# Reactivation of passivated acceptors when H + H → H₂ is the sink

**Model and conventions.** I take a uniform silicon layer with gallium acceptor density $N$. A density $P$ of acceptors is paired with hydrogen and $A=N-P$ is active. $H$ is the density of free atomic hydrogen in all charge states. Pairs dissociate at rate $\nu$, active acceptors retrap hydrogen with coefficient $k$, and molecules form in $k_mH^2$ events per volume and time. Each event removes two atoms. The coefficients are constant during the anneal, molecules do not dissociate, and no hydrogen crosses the layer boundaries:

$$\dot P=-\nu P+kAH,\qquad \dot H=\nu P-kAH-2k_mH^2 .$$

The sum is $\frac{d}{dt}(P+H)=-2k_mH^2$. Fast exchange gives $H=KP/A$ with $K=\nu/k$, a density. With little free hydrogen, $\dot H$ drops out of the sum:

$$\dot P=-2k_mK^2\frac{P^2}{(N-P)^2}.$$

I separate variables and integrate from $P_0$, the paired density once exchange has settled:

$$N^2\left(\frac1P-\frac1{P_0}\right)-2N\ln\frac{P_0}{P}+P_0-P=2k_mK^2t .$$

## Dimensional analysis

The seven quantities $P,P_0,N,\nu,k,k_m,t$ carry two independent dimensions, density and time, so five groups remain:

$$p=\frac PN,\quad p_0=\frac{P_0}N,\quad \kappa=\frac{\nu}{kN},\quad m=\frac{k_m}{k},\quad \nu t .$$

In the limit above, the last three merge into one scaled time:

$$\tau=2m\kappa\,\nu t=\frac{t}{t_*},\qquad t_*=\frac{N}{2k_mK^2}=\frac{Nk^2}{2k_m\nu^2},$$

$$F(p,p_0)\equiv\frac1p-\frac1{p_0}-2\ln\frac{p_0}{p}+p_0-p=\tau .$$

At fixed $p$, $p_0$ and $N$, doubling $k$ alone makes the anneal four times longer, doubling $\nu$ alone makes it four times shorter, and doubling $k_m$ alone halves it.

## Small and large time

**Early.** The scaled rate is $-dp/d\tau=r(p)=p^2/(1-p)^2$. Since $d^2p/d\tau^2=r\,r'$,

$$p=p_0-\frac{p_0^2}{(1-p_0)^2}\tau+\frac{p_0^3}{(1-p_0)^5}\tau^2+\dots$$

The linear and quadratic terms are equal in size at $\tau_e=(1-p_0)^3/p_0$, which marks the end of the linear regime.

**Late.** I rewrite the law as $1/p=\tau+C+2\ln(1/p)+p$, with $C=1/p_0+2\ln p_0-p_0$. One iteration gives

$$\frac1p=\tau+2\ln\tau+C+O\!\left(\frac{\ln\tau}{\tau}\right).$$

The leading tail $P\simeq N^2/(2k_mK^2t)$ contains no $P_0$. The relative correction to $1/p$ is $(2\ln\tau+C)/\tau$.

## Small and large initial passivation

**$p_0\ll1$.** At fixed $p_0\tau$,

$$\frac1p=\frac1{p_0}+\tau+2\ln(1+p_0\tau)+O(p_0).$$

The leading law is second-order decay. It crosses from plateau to tail at $\tau=1/p_0$, or $t=N^2/(2k_mK^2P_0)$. At fixed $P_0$ this time grows as $N^2$.

The curves start far apart and converge from below on the common tail $p=1/\tau$, and a smaller $p_0$ stays near its initial value for longer. They show the main law $F(p,p_0)=\tau$ with $p_0$ fixed at 0.8, 0.1 and 0.01.

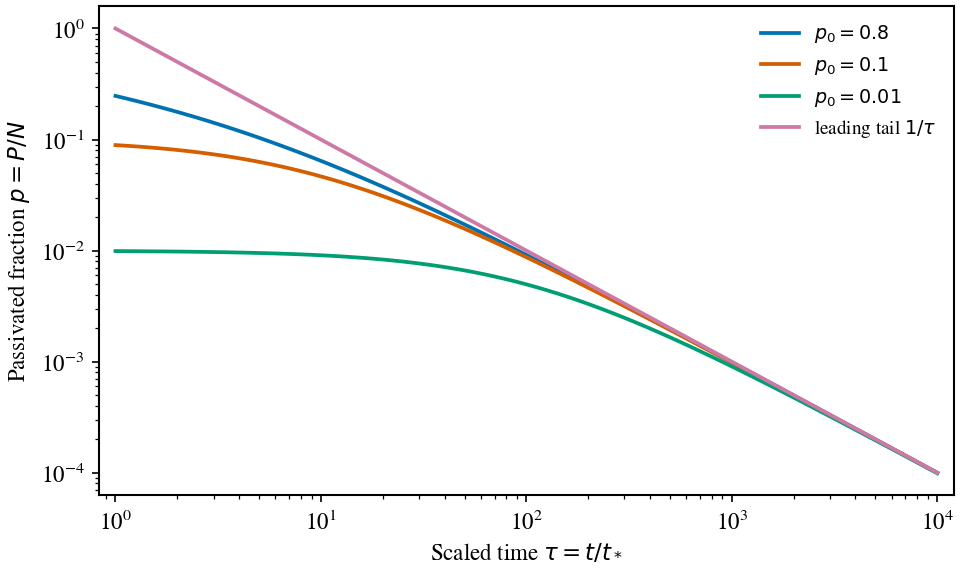

**$p_0\to1$.** Let $q=1-p$ be the active fraction and $q_0$ its initial value. In the limit $q_0/q\to0$ with $q\ll1$,

$$\tau=\frac{q^3}{3}+\frac{q^4}{2}+\dots,\qquad q=a-\frac{a^2}{2}+\dots,\quad a=(3\tau)^{1/3}.$$

Active acceptors appear as $t^{1/3}$: each one released strengthens retrapping and slows the next.

## Small and large $\kappa$: hydrogen storage and exchange

Two effects enter at first order in $\kappa$ with $m$ fixed.

1. *Storage.* The sum $P+H$ contains $H=KP/A$, so $\dot P$ acquires the factor $1+\kappa/(1-p)^2$ on the left.
2. *Imperfect exchange.* Molecule formation pulls $H$ below equilibrium. Balancing $\nu P=kAH+2k_mH^2$ gives
$$H=\frac{KP}{A}(1-\delta+\dots),\qquad \delta=\frac{2m\kappa p}{(1-p)^2}.$$

The term $\dot H$ in this balance is of second order, because $\dot p$ is itself proportional to $\kappa$. Multiplying $(1-p)^2/p^2$ by $1+\kappa/(1-p)^2+2\delta$ and integrating,

$$\tau=F(p,p_0)+\kappa\left(\frac1p-\frac1{p_0}\right)+4m\kappa\ln\frac{p_0}{p}+O(\kappa^2).$$

Both terms lengthen the anneal. The premises of the main law are therefore $\kappa\ll(1-p)^2$ and $\delta\ll1$. In the cube-root regime the added terms are $\kappa(1+4m)q$ to leading order, and they match $q^3/3$ at

$$q_c=\sqrt{3\kappa(1+4m)} .$$

The cube-root law needs $q$ well above this value.

**$\kappa\gg1$.** I keep pair equilibrium as a premise and retain storage in full:

$$(1+\kappa)\left(\frac1p-\frac1{p_0}\right)-2\ln\frac{p_0}{p}+p_0-p=\tau .$$

At fixed $\tau/\kappa$, the leading solution is $1/p_\infty=1/p_0+\tau/\kappa$, and the first correction is

$$\frac1p=\frac1{p_0}+\frac{\tau-F(p_\infty,p_0)}{\kappa}+O(\kappa^{-2}).$$

Since $1/H=(1/p-1)/K$, the leading form is $1/H-1/H_0=2k_mt$, where $H_0$ is the initial free density. This is recombination of free hydrogen, at a rate independent of the acceptors. For $p\ll1$ the crossover between the two storage regimes lies at $K=N$.

## Small and large $k_m$

For little free hydrogen, the quadratic balance gives the loss as a function of $\delta$:

$$2k_mH^2=\nu P\,\frac{(\sqrt{1+4\delta}-1)^2}{4\delta}.$$

For $\delta\ll1$ this is $\nu P\,\delta(1-2\delta)$, the molecule-limited rate with its first correction. For $\delta\gg1$ it is $\nu P(1-\delta^{-1/2})$, so the leading law becomes $P=P_0e^{-\nu t}$: dissociation sets the pace. The crossover $\delta=1$ lies at an active density $A=\sqrt{2k_mKP/k}$.

## Numbers for a gallium-doped model layer

The anneal is at 200 °C, with $N=$ 10¹⁷ cm⁻³ and $P_0=$ 8 × 10¹⁶ cm⁻³. I assume $\nu=$ 0.1 s⁻¹, $k=$ 10⁻¹⁴ cm³/s and $k_m=$ 2 × 10⁻¹⁴ cm³/s. All times below are results of this model.

- $K=$ 1.00 × 10¹³ cm⁻³, $\kappa=$ 1.00 × 10⁻⁴ and $m=$ 2.
- $t_*=$ 6.94 h. The linear regime ends near 250 s.
- Initially $H/P=$ 5.00 × 10⁻⁴, $\kappa/(1-p_0)^2=$ 0.00250 and $\delta=$ 0.00800. All three are below one hundredth, so the premises of the main law are met from the start.
- For a layer starting closer to full passivation, the cube-root cutoff is $q_c=$ 0.0520.

| $P/P_0$ | $t$ from the law (h) | leading tail $N^2/(2k_mK^2P)$ (h) | first-order lengthening (%) |
|---|---|---|---|
| 0.5 | 1.83 | 17.4 | 0.258 |
| 0.1 | 51.1 | 86.8 | 0.0403 |
| 0.01 | 801 | 868 | 0.0139 |

After 10 h, $\tau=$ 1.44. Solving $F(p,p_0)=\tau$ gives $P=$ 2.09 × 10¹⁶ cm⁻³, hence an active density of 7.91 × 10¹⁶ cm⁻³.

**Temperature scaling.** Suppose $\nu$, $k$ and $k_m$ follow Arrhenius laws with constant prefactors and assumed energies $E_\nu=$ 1.4 eV, $E_k=$ 0.5 eV and $E_m=$ 0.5 eV. From $t_*\propto k^2/(k_m\nu^2)$, the activation energy of the anneal time is

$$E_t=2E_\nu-2E_k+E_m,$$

here 2.30 eV. Raising the anneal temperature by 10 K at fixed $N$ and $P_0$ shortens the times of the main law by a factor 3.21.